# Electronic friction from a resonant level in a wide band: margin comments

**On the model.** A classical coordinate $x$ shifts the energy $h(x)$ of one spinless level, which is coupled to the states $k$ of a metal:

$$H=U_0(x)+h(x)\,d^\dagger d+\sum_k\varepsilon_k c_k^\dagger c_k+\sum_k\left(V_k d^\dagger c_k+V_k^* c_k^\dagger d\right).$$

The premises are:

- The width $\Gamma=2\pi\sum_k|V_k|^2\delta(e-\varepsilon_k)$ depends neither on $e$ nor on $x$, and the band extends far beyond all other energies (wide band).
- The $V_k$ do not depend on $x$.
- The metal states start in equilibrium, with $f(e)=1/(e^{(e-E_F)/kT}+1)$.
- The coordinate moves slowly, in the sense made precise below.

Here $\Gamma$ is the full width at half maximum of the normalised Lorentzian

$$A(e)=\frac{1}{2\pi}\,\frac{\Gamma}{(e-h)^2+\Gamma^2/4}.$$

**On the force.** Since $x$ enters through $U_0$ and $h$ alone, $-\partial H/\partial x=-U_0'-h'\,d^\dagger d$. The mean force therefore needs one quantity, the occupation $n(t)=\langle d^\dagger d\rangle$ along the path $x(t)$. Friction is the part of this force proportional to $-\dot x$.

**On eliminating the metal.** The Heisenberg equations are

$$i\hbar\dot d=h\,d+\sum_kV_kc_k,\qquad i\hbar\dot c_k=\varepsilon_kc_k+V_k^*d .$$

Solving the second from a start time $t_0$ and inserting it in the first gives the memory term

$$-\frac{i}{\hbar}\int_{t_0}^{t}dt'\,\Big[\sum_k|V_k|^2e^{-i\varepsilon_k(t-t')/\hbar}\Big]d(t').$$

For a wide band with an even cutoff, the bracket is an even peak in $t-t'$ with area $\hbar\Gamma$. The integration stops at the centre of the peak and collects half of it. The term becomes $-i(\Gamma/2)\,d(t)$, so

$$i\hbar\dot d=\left(h-\tfrac{i\Gamma}{2}\right)d+\sum_kV_ke^{-i\varepsilon_k(t-t_0)/\hbar}c_k(t_0).$$

The initial value of $d$ decays as $e^{-\Gamma(t-t_0)/2\hbar}$ and is dropped by letting $t_0\to-\infty$.

**On the amplitude at each energy.** Write $d(t)=\sum_kV_k\,g(\varepsilon_k,t)\,e^{-i\varepsilon_k(t-t_0)/\hbar}c_k(t_0)$. Then

$$i\hbar\dot g=\left(h-e-\tfrac{i\Gamma}{2}\right)g+1,\qquad n(t)=\frac{\Gamma}{2\pi}\int|g(e,t)|^2f(e)\,de .$$

For a level at rest, $\dot g=0$ and

$$g_0=\frac{1}{e-h+i\Gamma/2},\qquad \frac{\Gamma}{2\pi}|g_0|^2=A(e),\qquad n_0=\int A f\,de .$$

This $n_0$ gives the adiabatic mean force $-U_0'-h'n_0$, which contains no friction.

**On the first correction in the velocity.** Put $g=g_0+g_1$, with $g_1$ of first order in time derivatives. Because $h-e-i\Gamma/2=-1/g_0$ and $\dot g_0=\dot h\,g_0^2$,

$$g_1=-i\hbar g_0\dot g_0=-i\hbar\dot h\,g_0^3 .$$

The next iteration is $g_2=-i\hbar g_0\dot g_1=-\hbar^2(\ddot h\,g_0^4+3\dot h^2g_0^5)$, and in general $g_{m+1}=-i\hbar g_0\dot g_m$. Let $v$ and $\tau$ be a speed and a time for which $|d^m\dot h/dt^m|\le v/\tau^m$ for $m=0,1,2,\dots$ The time derivative in each iteration acts either on a power of $g_0$, where $\dot g_0=\dot h\,g_0^2$, or on a derivative of $h$. With $|g_0|\le2/\Gamma$, the bound on each term is thereby multiplied, up to integer factors, by $4\hbar v/\Gamma^2$ or by $2\hbar/(\Gamma\tau)$. "Slow" thus means

$$\frac{4\hbar v}{\Gamma^2}\ll1,\qquad \frac{2\hbar}{\Gamma\tau}\ll1 .$$

**On the sign of the lag.** With $u=e-h$, the first-order change of $|g|^2$ is

$$2\,\mathrm{Re}(g_0^*g_1)=2\hbar\dot h\,|g_0|^2\,\mathrm{Im}(g_0^2)=-\frac{2\hbar\dot h\,\Gamma u}{(u^2+\Gamma^2/4)^3}.$$

The fraction is a total derivative, because

$$\frac{d}{de}\frac{1}{(u^2+\Gamma^2/4)^2}=-\frac{4u}{(u^2+\Gamma^2/4)^3}.$$

Hence

$$\delta n=\frac{\hbar\dot h\,\Gamma^2}{4\pi}\int f\,\frac{d}{de}\frac{1}{(u^2+\Gamma^2/4)^2}\,de .$$

Integration by parts moves the derivative onto $f$, and the boundary terms vanish as $u^{-4}$. Since $A^2=(\Gamma^2/4\pi^2)(u^2+\Gamma^2/4)^{-2}$,

$$\delta n=\pi\hbar\dot h\int A^2\left(-\frac{df}{de}\right)de .$$

A rising level is fuller than its equilibrium occupation, and a falling one is emptier.

**On the friction coefficient.** Insert $\dot h=h'\dot x$ in the extra force $-h'\delta n=-\gamma\dot x$:

$$\boxed{\gamma=\pi\hbar\,(h')^2\int A(e)^2\left(-\frac{df}{de}\right)de}$$

One factor $h'$ comes from the force and one from the motion of the level. The sign of $h'$ therefore drops out, and $\gamma>0$ wherever $h'\ne0$ and $T>0$.

**On the cold limit.** Let $kT/\Gamma\to0$ at fixed $(h-E_F)/\Gamma$. Then $-df/de$ has unit area and a width of order $kT$, over which $A^2$ is constant in the limit:

$$\gamma\to\pi\hbar\,(h')^2A(E_F)^2 .$$

**On the hot limit.** Let $\Gamma/kT\to0$ at fixed $(h-E_F)/kT$. Now $A^2$ is the narrow factor, and its area is not one:

$$\int A^2de=\frac{1}{\pi\Gamma}.$$

With $-df/de=f(1-f)/kT$ taken at $e=h$,

$$\gamma\to\frac{\hbar\,(h')^2}{\Gamma kT}\,f(h)\,[1-f(h)] .$$

Holding $(h-E_F)/kT$ fixed matters. If the level moves away at fixed $\Gamma/kT$, $f(1-f)$ falls exponentially, whereas the Lorentzian tail leaves a contribution from energies near $E_F$ that falls as $(h-E_F)^{-4}$.

**On the random force.** At fixed $x$ the fluctuating force is $\xi=-h'(d^\dagger d-n_0)$. Its strength $D$ is defined by

$$\int_{-\infty}^{\infty}\langle\xi(t)\xi(0)\rangle\,dt=2D .$$

The Hamiltonian is quadratic, so Wick's theorem gives

$$\langle\xi(t)\xi(0)\rangle=(h')^2\langle d^\dagger(t)d(0)\rangle\langle d(t)d^\dagger(0)\rangle,$$

$$\langle d^\dagger(t)d(0)\rangle=\int Af\,e^{iet/\hbar}de,\qquad\langle d(t)d^\dagger(0)\rangle=\int A(1-f)\,e^{-iet/\hbar}de .$$

The time integral of the product yields $2\pi\hbar\,\delta(e-e')$, and therefore

$$D=\pi\hbar\,(h')^2\int A^2f(1-f)\,de .$$

The identity $f(1-f)=kT(-df/de)$ holds at each energy, so

$$\boxed{D=\gamma kT}$$

Reversing the operator order replaces $t$ by $-t$ and leaves the integral unchanged.

**On calling the noise white.** The poles of $A$ and $f$ lie at distances $\Gamma/2$ and $\pi kT$ or more from the real axis. For $\Gamma\neq2\pi kT$ the correlation thus decays at least as fast as $e^{-\min(\Gamma,\,2\pi kT)|t|/\hbar}$. If $x$ hardly moves in that time, $\xi$ may be replaced by a force with $\langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t')$. With an inertia $M$ the coordinate then obeys

$$M\ddot x=-U_0'-h'n_0-\gamma\dot x+\xi .$$

**On a solvent coordinate.** Consider a model of the one-electron step Cu²⁺/Cu⁺ in solution at a copper wiring film. Let $x$ be dimensionless, with $x=0$ the relaxed solvent for the empty level (Cu²⁺) and $x=1$ that for the filled level (Cu⁺). Choose the potential at which both relaxed states have equal free energy, counting the transferred electron at $E_F$. With reorganisation energy $\lambda$ and equal curvatures,

$$U_0=\lambda x^2,\qquad U_0+h-E_F=\lambda(1-x)^2 .$$

Subtraction gives $h=E_F+\lambda(1-2x)$, hence $h'=-2\lambda$. The level meets $E_F$ at $x=1/2$. There $n_0=1/2$, and the adiabatic mean force $-2\lambda x+2\lambda n_0$ vanishes.

At this point $A(e)\le A(E_F)$ and $-df/de\le1/(4kT)$. Using one bound at a time in the integral shows that both limiting formulas are upper bounds:

$$\gamma\le\frac{16\hbar\lambda^2}{\pi\Gamma^2},\qquad\gamma\le\frac{\hbar\lambda^2}{\Gamma kT}.$$

**On the numbers.** Take $T=$ 300 K and the assumed model parameters $\lambda=$ 1 eV, $\Gamma=$ 0.1 eV and solvent angular frequency $\omega=$ 10¹² s⁻¹. The ratio $\Gamma/kT$ is 3.87. At $x=1/2$:

| Expression | $\gamma$ in eV s |
|---|---|
| full integral | 1.85 × 10⁻¹³ |
| cold formula | 3.35 × 10⁻¹³ |
| hot formula | 2.55 × 10⁻¹³ |

The full integral lies below both formulas, as the bounds require. The strength of the random force is $D=\gamma kT=$ 4.79 × 10⁻¹⁵ eV² s.

How does the friction pass from the hot to the cold formula as the level broadens? The plot shows $\gamma$ at $x=1/2$ against $\Gamma$, with $T=$ 300 K and $\lambda=$ 1 eV held fixed. The full integral follows the hot formula for a narrow level and the cold formula for a broad one, and it runs visibly below both around their crossing at $\Gamma=16kT/\pi=$ 0.132 eV.

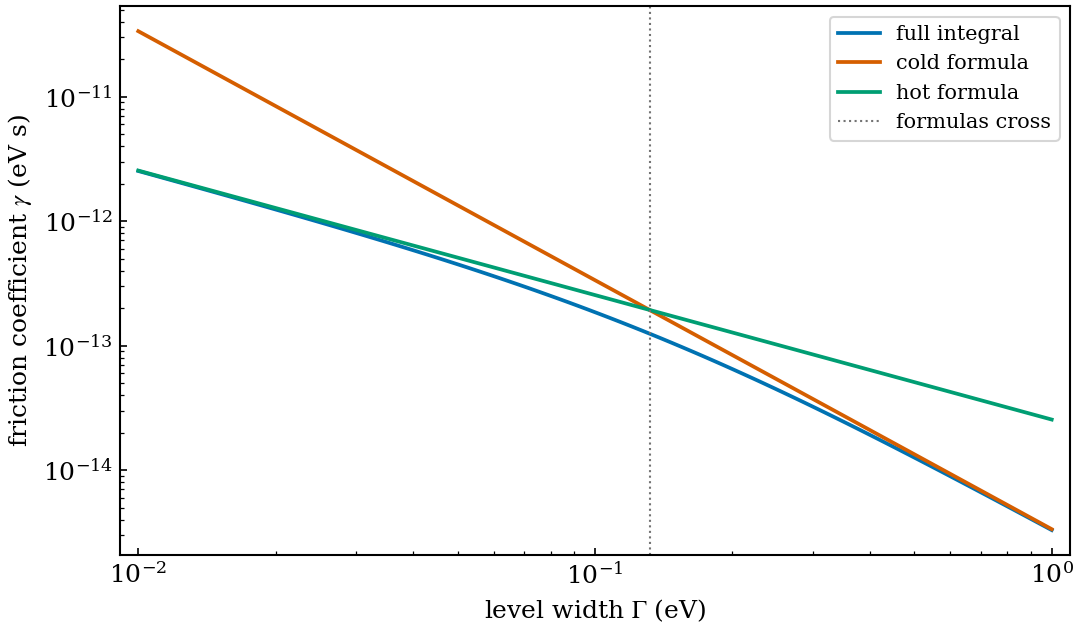

The parabola $\lambda x^2=M\omega^2x^2/2$ fixes $M=2\lambda/\omega^2$. The damping rate $\gamma/M$ is then 9.27 × 10¹⁰ s⁻¹, which is 0.0927 of $\omega$.

The slowness of the motion and the shortness of the noise memory can be checked with the same parameters. Equipartition gives the root-mean-square speed $\sqrt{kT/M}$. With $v=|\dot h|$ at this speed, $4\hbar v/\Gamma^2=$ 0.0599. Linearised about $x=1/2$, the mean motion obeys

$$\ddot x=-\frac{\gamma}{M}\dot x+\kappa\left(x-\tfrac12\right),\qquad \kappa=\omega^2\left[2\lambda\int A\left(-\frac{df}{de}\right)de-1\right].$$

Since $A\le2/(\pi\Gamma)$ and $4\lambda/(\pi\Gamma)>1$, $|\kappa|\le\Omega^2$ with $\Omega=\omega\sqrt{4\lambda/(\pi\Gamma)}$. Repeated differentiation at $x=1/2$ then gives $|d^m\dot h/dt^m|\le v/\tau^m$ with $1/\tau=\Omega+\gamma/M$, for which $2\hbar/(\Gamma\tau)=$ 0.0482. Here $\Gamma<2\pi kT$, so the noise memory is $\hbar/\Gamma$, and $\hbar\omega/\Gamma=$ 0.00658. All three ratios are below one tenth. For this model, the solvent coordinate at the crossing therefore feels a friction of 1.85 × 10⁻¹³ eV s.